# One open gap: from the trace formula to the Lamé potential

## Premises and conventions

I consider $H=-d^2/dx^2+V(x)$ with $V$ real, continuous and of period $a$. The units are $\tfrac{1}{2}\hbar^2/m=1$, so energies are inverse squared lengths. A prime means $d/dx$. I assume that a finite number $N$ of gaps is open.

For $\psi''=(V-E)\psi$, the matrix $T(E,x)$ carries $(\psi,\psi')^{T}$ from $x$ to $x+a$:

$$T=\begin{pmatrix}\alpha&\beta\\ \gamma&\delta\end{pmatrix},\qquad \det T=1,\qquad \Delta(E)=\alpha+\delta .$$

The determinant is 1 because the Wronskian is constant. The entry $\beta(E,x)$ is the value at $x+a$ of the solution that starts at $x$ with value 0 and slope 1. Its zeros in $E$ are therefore the Dirichlet eigenvalues on $(x,x+a)$.

I use these standard theorems on Hill's equation with continuous $V$:

- The entries of $T$ are entire in $E$, of order at most $1/2$.
- The zeros of $\Delta^2-4$, counted with multiplicity, are the band edges $E_0<E_1\le E_2<E_3\le E_4<\dots$
- The zeros of $\beta$ are simple, with one $\mu_j(x)$ in each interval $[E_{2j-1},E_{2j}]$.

If gap $j$ is closed, this interval is a point, and $\mu_j$ does not depend on $x$.

## Step 1: how the Dirichlet function moves with $x$

The vector $(\psi,\psi')^{T}$ obeys a first-order system with matrix
$$A=\begin{pmatrix}0&1\\ V-E&0\end{pmatrix}.$$
Moving both ends of the interval, and using $A(x+a)=A(x)$, I get $T'=AT-TA$. In components,

$$\beta'=\delta-\alpha,\qquad \alpha'=\gamma-(V-E)\beta,\qquad \delta'=(V-E)\beta-\gamma .$$

Hence $\beta''=2(V-E)\beta-2\gamma$. The determinant condition gives

$$\beta'^2=(\alpha+\delta)^2-4\alpha\delta=\Delta^2-4-4\beta\gamma .$$

Eliminating $\gamma$ between the two relations leaves

$$2\beta\beta''-\beta'^2+4(E-V)\beta^2=4-\Delta^2. \tag{1}$$

## Step 2: removing the closed gaps

From here I number the open gaps alone, $j=1,\dots,N$, and relabel their edges accordingly. Define

$$F(E,x)=\prod_{j=1}^{N}\bigl(E-\mu_j(x)\bigr),\qquad R(E)=(E-E_0)\prod_{j=1}^{N}(E-E_{2j-1})(E-E_{2j}).$$

The zeros $\mu_j$ are simple and $\beta$ is twice continuously differentiable in $x$, so the implicit function theorem makes each $\mu_j$ twice continuously differentiable.

**The ratio $\beta/F$ does not depend on $x$.** For two positions $x,y$, the function
$$\frac{\beta(E,x)\,F(E,y)}{\beta(E,y)\,F(E,x)}$$
is entire and without zeros, because the fixed zeros from closed gaps cancel. Its order is at most $1/2$, so by Hadamard's theorem it is constant in $E$.

I find the constant from $E\to-\infty$. Let $\kappa_\pm=\sqrt{V_\pm-E}$, with $V_+$ and $V_-$ the maximum and minimum of $V$. Sturm comparison gives

$$\frac{\sinh\kappa_-a}{\kappa_-}\le\beta(E,x)\le\frac{\sinh\kappa_+a}{\kappa_+}.$$

Since $\kappa_+-\kappa_-\to0$, the two bounds have ratio tending to 1. So do $\beta(E,x)/\beta(E,y)$ and $F(E,y)/F(E,x)$, and the constant is 1. I may write $\beta(E,x)=c(E)F(E,x)$.

**The right-hand side of (1) factorises too.** Each closed gap is a simple zero of $c$ and a double zero of $4-\Delta^2$. Thus $(4-\Delta^2)/(c^2R)$ is entire, without zeros and of order at most $1/2$, hence a constant $C$. I divide (1) by $c^2$ and compare the coefficients of $E^{2N+1}$, which gives $C=4$. Therefore

$$2FF''-F'^2+4(E-V)F^2=4R(E). \tag{2}$$

Both sides are polynomials in $E$, so (2) also holds at the zeros of $c$.

## Step 3: the trace formula

In (2), neither $FF''$ nor $F'^2$ contains the power $E^{2N}$, because the leading coefficient of $F$ is constant. The coefficients of $E^{2N}$ therefore give

$$-8\sum_j\mu_j-4V=-4\Bigl[E_0+\sum_j(E_{2j-1}+E_{2j})\Bigr],$$

which is the trace formula

$$\boxed{V(x)=E_0+\sum_{j=1}^{N}\bigl[E_{2j-1}+E_{2j}-2\mu_j(x)\bigr]} \tag{3}$$

A closed gap would add zero to this sum, so I may equally let it run over all gaps.

**Borg's theorem.** For $N=0$ the sum is empty and $V(x)=E_0$. A potential without an open gap is constant.

## Step 4: the Dubrovin equation

At $E=\mu_j(x)$ I have $F=0$ and $F'=-\mu_j'\prod_{k\ne j}(\mu_j-\mu_k)$. Equation (2) becomes

$$(\mu_j')^2\prod_{k\ne j}(\mu_j-\mu_k)^2=-4R(\mu_j). \tag{4}$$

The product does not vanish, because the $\mu_k$ lie in disjoint intervals. For $N=1$,

$$\boxed{(\mu')^2=4(\mu-E_0)(\mu-E_1)(E_2-\mu)} \tag{5}$$

Equation (5) alone would let $\mu$ rest at a gap edge. To settle this, I differentiate (2) with respect to $E$ at $N=1$ and then set $E=\mu$. With $F''=-\mu''$ this yields

$$\mu''=-2\,\frac{dR}{dE}\Big|_{E=\mu}. \tag{6}$$

The derivative of $R$ is nonzero at the simple roots $E_1$ and $E_2$, so $\mu$ cannot stay at either.

## Step 5: solving the one-gap case

The periodic function $\mu$ has a maximum at some $x_0$. There $\mu'=0$, so (5) allows $\mu(x_0)=E_1$ or $E_2$. The first would force $\mu\equiv E_1$, which (6) excludes. Hence $\mu(x_0)=E_2$.

I set $\mu=E_2-(E_2-E_1)\sin^2\theta$, with

$$\kappa^2=E_2-E_0,\qquad \eta=\frac{E_2-E_1}{E_2-E_0},\qquad 0<\eta<1 .$$

The three factors in (5) are then

$$\mu-E_0=\kappa^2(1-\eta\sin^2\theta),\quad \mu-E_1=(E_2-E_1)\cos^2\theta,\quad E_2-\mu=(E_2-E_1)\sin^2\theta .$$

Equation (5) is satisfied if $\theta'^2=\kappa^2(1-\eta\sin^2\theta)$. With $\theta(x_0)=0$ and $\theta'>0$, this defines $\sin\theta=\mathrm{sn}(\kappa(x-x_0)\,|\,\eta)$, where $\eta$ is the elliptic parameter (the squared modulus).

This $\mu$ obeys (6) as well: I differentiate (5), divide by $2\mu'$ away from the isolated turning points, and extend by continuity. Equation (6) has one solution with $\mu(x_0)=E_2$, $\mu'(x_0)=0$, so this is it. Inserting it in (3) gives **Hochstadt's one-gap result**:

$$\boxed{V(x)=E_0+E_1-E_2+2(E_2-E_1)\,\mathrm{sn}^2(\kappa(x-x_0)\,|\,\eta)} \tag{7}$$

Since $E_2-E_1=\eta\kappa^2$, this is the $N=1$ Lamé potential $2\eta\kappa^2\mathrm{sn}^2$ plus a constant. With $E_g=E_2-E_1$, it swings between $E_0-E_g$ and $E_0+E_g$.

Let $a$ now be the smallest period, and let $K$ be the complete elliptic integral of the first kind. Half the smallest period of $\mathrm{sn}^2$ is $K(\eta)$, so

$$\tfrac{1}{2}\kappa a=K(\eta),\qquad E_g a^2=4\eta K(\eta)^2. \tag{8}$$

The right-hand side of the second relation rises strictly from 0 to infinity for $0<\eta<1$. Gap and period therefore fix $\eta$.

## Illustration: a one-gap model chain

I model a charge-density-wave chain by (7). The parameters are assumed: density-wave period $a=$ 1 nm, gap $E_g=$ 0.2 eV, and carrier mass equal to the free-electron mass. The results belong to this model. I restore units by multiplying energies by $\tfrac{1}{2}\hbar^2/m$, and put $E_0=0$, $x_0=0$.

Equation (8) gives $\eta=$ 0.4116. The lower band then has width $E_1-E_0=E_g(1-\eta)/\eta=$ 0.2859 eV, and the potential runs from −0.20 eV to 0.20 eV.

To check this independently, I expand (7) with Jacobi's Fourier series for $\mathrm{sn}^2$. Let $q=\exp[-\pi K(1-\eta)/K(\eta)]$, and let $\mathcal E$ be the complete elliptic integral of the second kind. In units of $U=\tfrac{1}{2}\hbar^2\pi^2/(ma^2)=$ 0.3760 eV,

$$\frac{V}{U}=-\frac{E_g}{U}+\frac{2E_g}{\eta U}\Bigl(1-\frac{\mathcal E(\eta)}{K(\eta)}\Bigr)-16\sum_{n\ge1}\frac{nq^n}{1-q^{2n}}\cos\frac{2\pi nx}{a}.$$

I diagonalise $H$ in the periodic waves $e^{2\pi i l x/a}$, $-8\le l\le8$, and the antiperiodic waves $e^{i(2l+1)\pi x/a}$, $-8\le l\le7$. For the Dirichlet level on $(a/5,\,6a/5)$, I use central differences on 100 interior points.

| Quantity | Formulas (3), (7), (8), eV | Diagonalisation, eV |
|---|---|---|
| $E_1-E_0$ | 0.2859 | 0.2859 |
| $E_2-E_1$ | 0.2000 | 0.2000 |
| $\mu(a/5)$ | 0.405 | 0.404 |

The next two periodic levels lie at 1.52173 eV and 1.52173 eV: the second gap is closed to the digits shown. The trace formula thus turns the local potential at $x=a/5$ into the Dirichlet level inside the model's gap, $\mu=$ 0.405 eV above the bottom of the lower band.

As the potential $V(x)$ rises from its minimum to its maximum, the Dirichlet level $\mu(x)$ falls from the upper gap edge $E_2$ to the lower edge $E_1$, moving half as far as $V$ and in the opposite direction. Both curves are plotted over two periods of the model chain, with $a=$ 1 nm, $E_g=$ 0.2 eV and $E_0=0$ held fixed; the vertical line marks $x=a/5$.

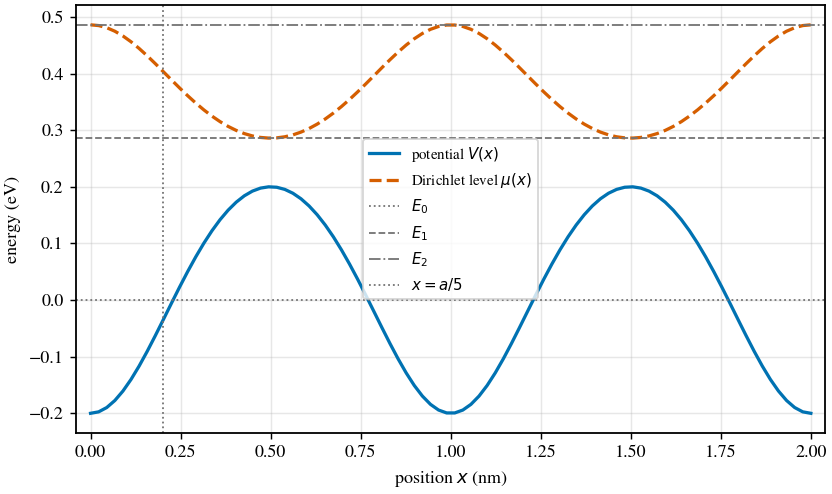

